# How does the front-to-back temperature difference of a flash-annealed wafer respond to changes?

**Question**

I am modelling a germanium wafer of thickness 500 µm under a rectangular flash pulse of 30 ms. The front face absorbs a constant 1000 W/cm², uniformly over its area, and the back is insulated. The wafer starts at a uniform temperature. I use a thermal conductivity of 58 W/(m K) (compiled value, Ioffe Institute) and an assumed volumetric heat capacity of 1.7 J/(cm³ K), both held constant during the pulse.

What happens to the front-to-back difference at the end of the pulse if I make one of these changes?

1. Use a wafer of 1000 µm at the same flux and pulse length.
2. Shorten the pulse to 10 ms at the same absorbed energy per area.
3. Double the volumetric heat capacity in the model.
4. Send half of the flux to the back face, keeping the total the same.

I can guess some of the signs, but I would like to see where the factors come from.

---

**Answer**

In short, the difference doubles, triples, stays the same and vanishes, in that order. The mean temperature rise follows a different pattern, so it helps to keep the two quantities apart.

## Reasoning first

Let $x$ be the depth below the front face, $d$ the thickness, $q$ the absorbed flux, $k$ the conductivity and $C=\rho c$ the volumetric heat capacity. Once the initial diffusion transient has died out, every layer warms at the same rate. The plane at depth $x$ must then pass the heat that warms everything behind it, which is the fraction $1-x/d$ of the incoming flux:

$$J(x)=q\left(1-\frac{x}{d}\right).$$

The flux falls linearly from $q$ at the front to zero at the back, so its average is $q/2$. Fourier's law across the thickness gives

$$\Delta T\equiv T_\text{front}-T_\text{back}=\frac{1}{k}\int_0^d J\,dx=\frac{qd}{2k}.$$

The mean rise follows from energy conservation. After a time $t$, the energy $qt$ per area is shared by a heat capacity $Cd$ per area, so the mean rise is $qt/(Cd)$.

These two statements settle the four cases:

1. **Thicker wafer.** The average flux is still $q/2$, but the path is twice as long. The difference doubles. The same energy is spread over twice the material, so the mean rise halves.
2. **Shorter pulse, same energy.** A third of the time requires three times the flux. The difference triples, while the mean rise is unchanged.
3. **Larger heat capacity.** Each layer needs twice the heat per kelvin but warms half as fast. The flux through each plane is unchanged, and so is the difference. The mean rise halves.
4. **Heating from both sides.** By symmetry the two faces have equal temperatures, and no heat crosses the midplane. Each half is a wafer of thickness $d/2$ with flux $q/2$ and an insulated back. The face-to-middle difference is therefore a quarter of the original front-to-back difference.

## The temperature profile

To obtain the front temperature as well, solve

$$C\,\frac{\partial T}{\partial t}=k\,\frac{\partial^2T}{\partial x^2},\qquad -k\left.\frac{\partial T}{\partial x}\right|_{0}=q,\qquad \left.\frac{\partial T}{\partial x}\right|_{d}=0.$$

With the initial temperature $T_0$, try

$$T=T_0+\frac{qt}{Cd}+u(x),$$

where $u$ has zero mean over the thickness. The heat equation gives $u''=q/(kd)$. The insulated back gives $u'=-q(d-x)/(kd)$, which also satisfies the front condition. A second integration, with the constant fixed by the zero mean, yields

$$u(x)=\frac{q(d-x)^2}{2kd}-\frac{qd}{6k}.$$

Hence the front lies $qd/(3k)$ above the mean and the back lies $qd/(6k)$ below it. Their difference is $qd/(2k)$, as the flux argument found.

## Has the transient died out?

A uniform starting temperature does not have this parabolic profile. The missing part is a sum of cosine modes that satisfy the insulated boundary conditions. Expanding $u$ in these modes gives

$$\Delta T(t)=\frac{qd}{2k}\left[1-\frac{8}{\pi^2}\sum_{n=1,3,5,\ldots}\frac{e^{-n^2t/\tau}}{n^2}\right],\qquad \tau=\frac{Cd^2}{\pi^2k}.$$

The weights $8/(\pi^2n^2)$ over odd $n$ add up to 1, and no exponential exceeds $e^{-t/\tau}$. The relative shortfall from $qd/(2k)$ is therefore at most $e^{-t/\tau}$. The same bound holds for the front excess $qd/(3k)$, where all positive $n$ contribute with weights $6/(\pi^2n^2)$, which also add up to 1.

For the original wafer, $\tau$ is 0.742 ms, and the pulse lasts 40.4 such times. Doubling the thickness multiplies $\tau$ by four, to 2.97 ms. This is the slowest case relative to its pulse, yet the shortfall at the end is at most 0.0041 percent. In case 4, the half-wafer has a relaxation time of $\tau/4$. The long-time formulas can thus be used for all the end-of-pulse values below.

## Calculation

For the original pulse,

$$\Delta T=\frac{qd}{2k},\qquad \overline{T}-T_0=\frac{qt_p}{Cd},\qquad T_\text{front}-T_0=\frac{qt_p}{Cd}+\frac{qd}{3k},$$

where $t_p$ is the pulse length and the bar denotes the mean over the thickness. Cases 1 to 3 use the same formulas with the changed parameter. In case 2 the flux is also raised to 3000 W/cm², which keeps the absorbed energy at 30 J/cm².

In case 4 the substitutions $d\to d/2$ and $q\to q/2$ leave the mean rise unchanged. Each face lies $qd/(12k)$ above the mean, and the face-to-middle difference is $qd/(8k)$, or 10.8 K.

| Case | Mean rise (K) | Front minus back (K) | Front rise (K) |
|---|---:|---:|---:|
| Original | 353 | 43.1 | 382 |
| 1. Doubled thickness | 176 | 86.2 | 234 |
| 2. Shorter pulse, same energy | 353 | 129 | 439 |
| 3. Doubled heat capacity | 176 | 43.1 | 205 |
| 4. Flux split between faces | 353 | 0 | 360 |

These are results of the model with the assumed heat capacity. The long-time difference $qd/(2k)$ itself does not contain that parameter; the mean rise and the relaxation time do.

How does each change reshape the temperature profile through the wafer at the end of the pulse? The plot shows the long-time profiles against relative depth $x/d$, all for an absorbed energy of 30 J/cm² and a conductivity of 58 W/(m K). Doubling the thickness lowers the profile and widens its span, the shorter pulse widens the span about the original mean, the larger heat capacity shifts the original curve down without changing its shape, and splitting the flux brings the two faces to the same temperature.

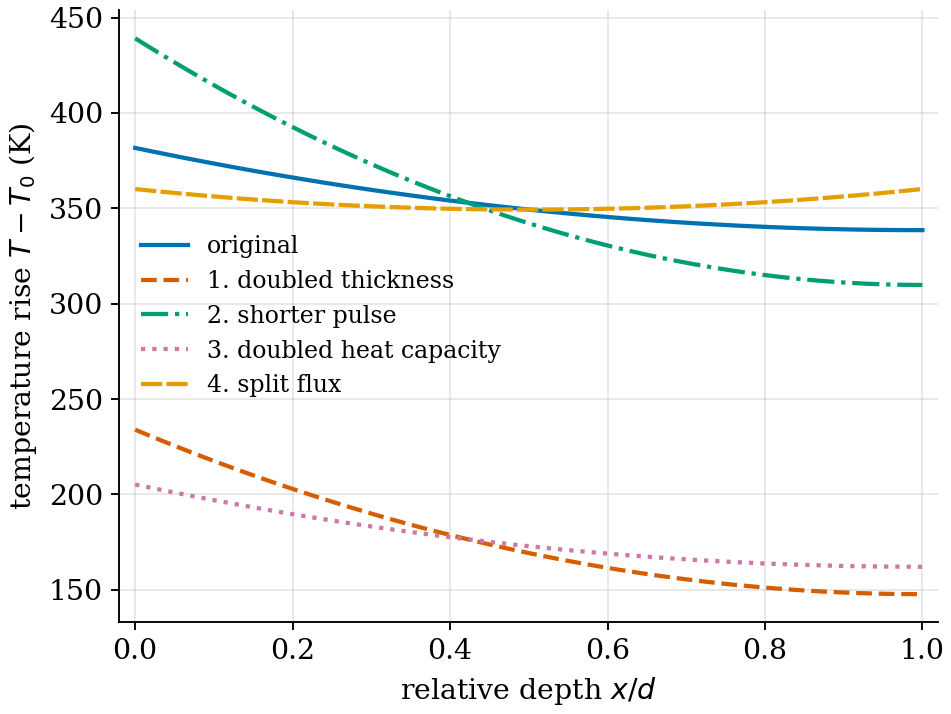

Case 1 shows why the two quantities must be kept apart. The thicker wafer has twice the front-to-back difference, but its front ends the pulse cooler than the original front. Its front excess grows by 28.7 K, while its mean rise drops by 176 K.

If you instead raise the flux so that the thicker wafer reaches the original mean rise in the same time, $q$ must double along with $d$. Substituting $q=Cd\,(\overline{T}-T_0)/t_p$ gives

$$\Delta T=\frac{Cd^2}{2k\,t_p}\,(\overline{T}-T_0).$$

At a fixed mean rise and pulse length, the difference therefore scales as $d^2$: doubling the thickness quadruples it, to 172 K.